# Photochemical conversion profile in a bleaching indium nitrate film

## Problem

A model indium nitrate precursor film contains indium complexes with a ligand that absorbs ultraviolet light. These complexes are the absorbers. Light of the mercury line at 254 nm enters the film at normal incidence and converts them. The data are as follows.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Vacuum wavelength | $\lambda$ | 254 nm | given |
| Irradiance just inside the front surface | $E$ | 10 mW/cm² | given |
| Film thickness | $d$ | 800 nm | given |
| Exposure time | $t_1$ | 200 s | given |
| Target for the remaining fraction at the back face | $f$ | 0.1 | given |
| Absorption cross-section | $s$ | 4 × 10⁻¹⁷ cm² | assumed |
| Quantum yield | $q$ | 0.05 | assumed |
| Initial absorber density | $M_0$ | 2.5 × 10²¹ cm⁻³ | assumed |

The cross-section refers to natural exponentials: a uniform layer of density $M$ and thickness $z$ transmits the fraction $e^{-sMz}$. The quantum yield is the number of absorbers converted per photon absorbed. Depth $z$ is measured from the front surface, and the exposure begins at $t=0$.

The model has these premises:

- The converted complexes and the rest of the film are transparent at the exposure wavelength.
- The absorbers do not move, the thickness stays constant, and no conversion occurs without light.
- $s$, $q$ and the incident photon flux $I_0$ are constant.
- No light returns from the back face, and the flux profile follows the absorber profile without delay.

Find:

1. the remaining absorber fraction and the photon flux across the film at $t_1$;
2. the depth at which half of the absorbers are converted at $t_1$, the speed of this front, and its width;
3. the converted fraction of the whole film at $t_1$;
4. the time at which the remaining fraction at the back face has fallen to $f$.

## Result

With the reduced depth $A=sM_0z$ and the reduced exposure $S=qsI_0t$, the absorber density $M$ and the photon flux $I$ are

$$
\frac{M}{M_0}=\frac{e^{A}}{e^{A}+e^{S}-1},\qquad
\frac{I}{I_0}=\frac{e^{S}}{e^{A}+e^{S}-1}.
$$

The half-conversion front lies at depth $z_h$ and moves according to

$$
z_h=\frac{\ln(e^{S}-1)}{sM_0},\qquad
\frac{dz_h}{dt}=\frac{qI_0}{M_0}\left(1+e^{-sM_0z_h}\right),\qquad S>\ln 2 .
$$

At high optical depth, $sM_0z_h\gg1$, its speed tends to $v=qI_0/M_0$.

For the model film, the front is at 511 nm after 200 s, and the limiting speed is 2.56 nm/s. The converted fraction of the whole film is then 0.633. The back face reaches its target after 399 s.

## Derivation

**Rate equations.** A layer of thickness $dz$ absorbs $sMI\,dz$ photons per unit area and time. Each absorbed photon removes one photon from the beam and converts $q$ absorbers on average. Hence

$$
\frac{\partial I}{\partial z}=-sMI,\qquad
\frac{\partial M}{\partial t}=-qsMI .
$$

Set $m=M/M_0$ and $i=I/I_0$. Since $\partial/\partial z=sM_0\,\partial/\partial A$ and $\partial/\partial t=qsI_0\,\partial/\partial S$, the equations become

$$
\frac{\partial i}{\partial A}=-mi,\qquad
\frac{\partial m}{\partial S}=-mi,\qquad
i(0,S)=1,\qquad m(A,0)=1 .
$$

**Remaining column.** Let

$$
N(A,S)=\int_0^A m(A',S)\,dA'
$$

be the reduced column of absorbers between the surface and depth $A$. The first rate equation gives $i=e^{-N}$. Differentiating $N$ with respect to $S$ and using both rate equations gives

$$
\frac{\partial N}{\partial S}=-\int_0^A mi\,dA'
=\int_0^A\frac{\partial i}{\partial A'}\,dA'
=i(A,S)-1=e^{-N}-1 .
$$

At fixed depth this is an ordinary differential equation. With $u=e^{N}$ it becomes linear:

$$
\frac{\partial u}{\partial S}=e^{N}\left(e^{-N}-1\right)=1-u .
$$

At $S=0$ the column is $N=A$, so $u=e^{A}$. The solution is

$$
u=1+(e^{A}-1)e^{-S},\qquad
N=\ln\left[1+(e^{A}-1)e^{-S}\right].
$$

**Profiles.** The flux follows from $i=1/u$, and the absorber fraction from $m=\partial N/\partial A$:

$$
i=\frac{1}{1+(e^{A}-1)e^{-S}},\qquad
m=\frac{e^{A-S}}{1+(e^{A}-1)e^{-S}} .
$$

Multiplying numerator and denominator by $e^{S}$ gives the stated profiles.

**Front.** Setting $m=1/2$ gives $e^{A_h}=e^{S}-1$, with $A_h=sM_0z_h$. This depth is positive once $S>\ln2$. Differentiation gives

$$
\frac{dA_h}{dS}=\frac{e^{S}}{e^{S}-1}=1+e^{-A_h}.
$$

Multiplication by $qsI_0/(sM_0)=qI_0/M_0$ turns this into the stated speed.

Substituting $e^{S}-1=e^{A_h}$ into the absorber profile also gives

$$
m=\frac{1}{1+e^{-(A-A_h)}} .
$$

The profile thus keeps its shape as it moves. The level $m=f$ lies at $A-A_h=-\ln[(1-f)/f]$, and the level $m=1-f$ lies equally far on the other side. The distance between these levels, for $f<1/2$, is

$$
w=\frac{2}{sM_0}\ln\frac{1-f}{f}.
$$

## Numerical solution

**Photon flux and scales.** The photon energy is $hc/\lambda$ = 7.82 × 10⁻¹⁹ J. The incident photon flux is therefore

$I_0=E\lambda/(hc)$ = (10 mW/cm²) / (7.82 × 10⁻¹⁹ J) = 1.28 × 10¹⁶ cm⁻² s⁻¹.

The initial absorption coefficient is

$sM_0$ = (4 × 10⁻¹⁷ cm²) × (2.5 × 10²¹ cm⁻³) = 1.00 × 10⁵ cm⁻¹,

which gives the whole film an initial optical depth of

$A_d=sM_0d$ = (1.00 × 10⁵ cm⁻¹) × (800 nm) = 8.

The conversion rate constant at the front surface is

$qsI_0$ = 0.05 × (4 × 10⁻¹⁷ cm²) × (1.28 × 10¹⁶ cm⁻² s⁻¹) = 0.0256 s⁻¹,

so the reduced exposure at $t_1$ is

$S_1$ = (0.0256 s⁻¹) × (200 s) = 5.11.

**1. Profiles at $t_1$.** Inserting $S_1$ and the reduced depths into the two profiles gives:

| Depth $z$ (nm) | $A$ | $M/M_0$ | $I/I_0$ |
|---|---|---|---|
| 0 | 0 | 0.00601 | 1 |
| 200 | 2 | 0.0428 | 0.963 |
| 400 | 4 | 0.248 | 0.756 |
| 600 | 6 | 0.709 | 0.293 |
| 800 | 8 | 0.947 | 0.0529 |

The actual density or flux is the tabulated fraction times $M_0$ or $I_0$. At the back face, for example, the absorber density is 2.37 × 10²¹ cm⁻³ and the photon flux is 6.76 × 10¹⁴ cm⁻² s⁻¹.

**2. Front at $t_1$.** The half-conversion depth is

$z_h=\ln(e^{S_1}-1)/(sM_0)$ = 5.11 / (1.00 × 10⁵ cm⁻¹) = 511 nm.

The limiting speed is

$v=qI_0/M_0$ = 0.05 × (1.28 × 10¹⁶ cm⁻² s⁻¹) / (2.5 × 10²¹ cm⁻³) = 2.56 nm/s.

The speed at $t_1$ is this value times $1+e^{-A_h}$ = 1.0060, or 2.573 nm/s.

Between the remaining fractions 0.1 and 0.9, the front has the width

$w$ = 2 × 2.20 / (1.00 × 10⁵ cm⁻¹) = 439 nm.

These two levels lie at 291 nm and 731 nm, both inside the film.

How does the front move through the film as the exposure continues? The remaining absorber fraction is plotted against depth for several exposure times, with the irradiance fixed at 10 mW/cm² and $s$, $q$ and $M_0$ at their assumed values. The front advances by nearly equal steps in equal times without changing its shape, and by 400 s the half-conversion level has left the film through the back face.

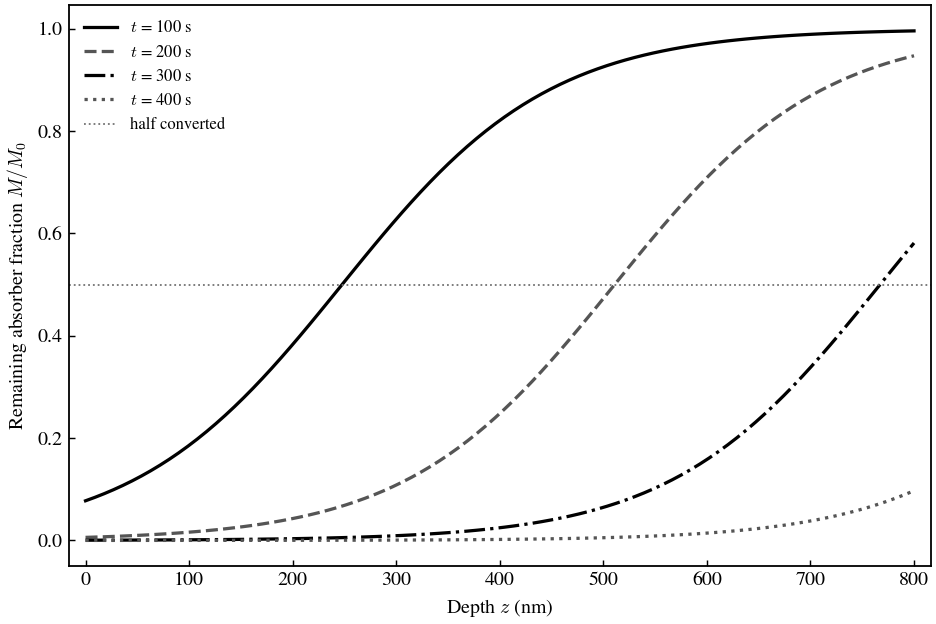

**3. Conversion of the whole film.** The initial reduced column is $A_d$, and the column left at $t_1$ is

$N_d=\ln[1+(e^{A_d}-1)e^{-S_1}]$ = 2.94.

The converted fraction is therefore

$X=1-N_d/A_d$ = 1 − 2.94 / 8 = 0.633.

Per unit area, this means

$M_0dX$ = (2.5 × 10²¹ cm⁻³) × (800 nm) × 0.633 = 1.27 × 10¹⁷ cm⁻² converted absorbers.

A photon count confirms the result. Integrating the rate equations over depth and time gives

$$
M_0dX=q\int_0^{t_1}\left[I_0-I(d,t)\right]dt .
$$

Numerical integration of the right-hand side gives 1.27 × 10¹⁷ cm⁻², in agreement with the column calculation.

**4. Exposure of the back face.** Setting $m=f$ at $A=A_d$ and solving for $S$ gives

$$
t_b=\frac{1}{qsI_0}\ln\left[1+\frac{1-f}{f}\,e^{A_d}\right].
$$

The logarithm is 10.2, hence

$t_b$ = 10.2 / (0.0256 s⁻¹) = 399 s.

The energy dose that enters the film in this time is

$Et_b$ = (10 mW/cm²) × (399 s) = 3.99 J/cm².

At the front surface $m=e^{-S}$, so the same remaining fraction is reached there at

$t_s=\ln(1/f)/(qsI_0)$ = 2.30 / (0.0256 s⁻¹) = 90.0 s.

The back face lags behind the front surface by

$$
t_b-t_s=\frac{\ln\left[f+(1-f)e^{A_d}\right]}{qsI_0},
$$

which is 309 s for this film. The lag comes from the absorbers above the back face, which shade it until they are bleached.

All numerical results belong to the model film with its assumed cross-section, quantum yield and absorber density.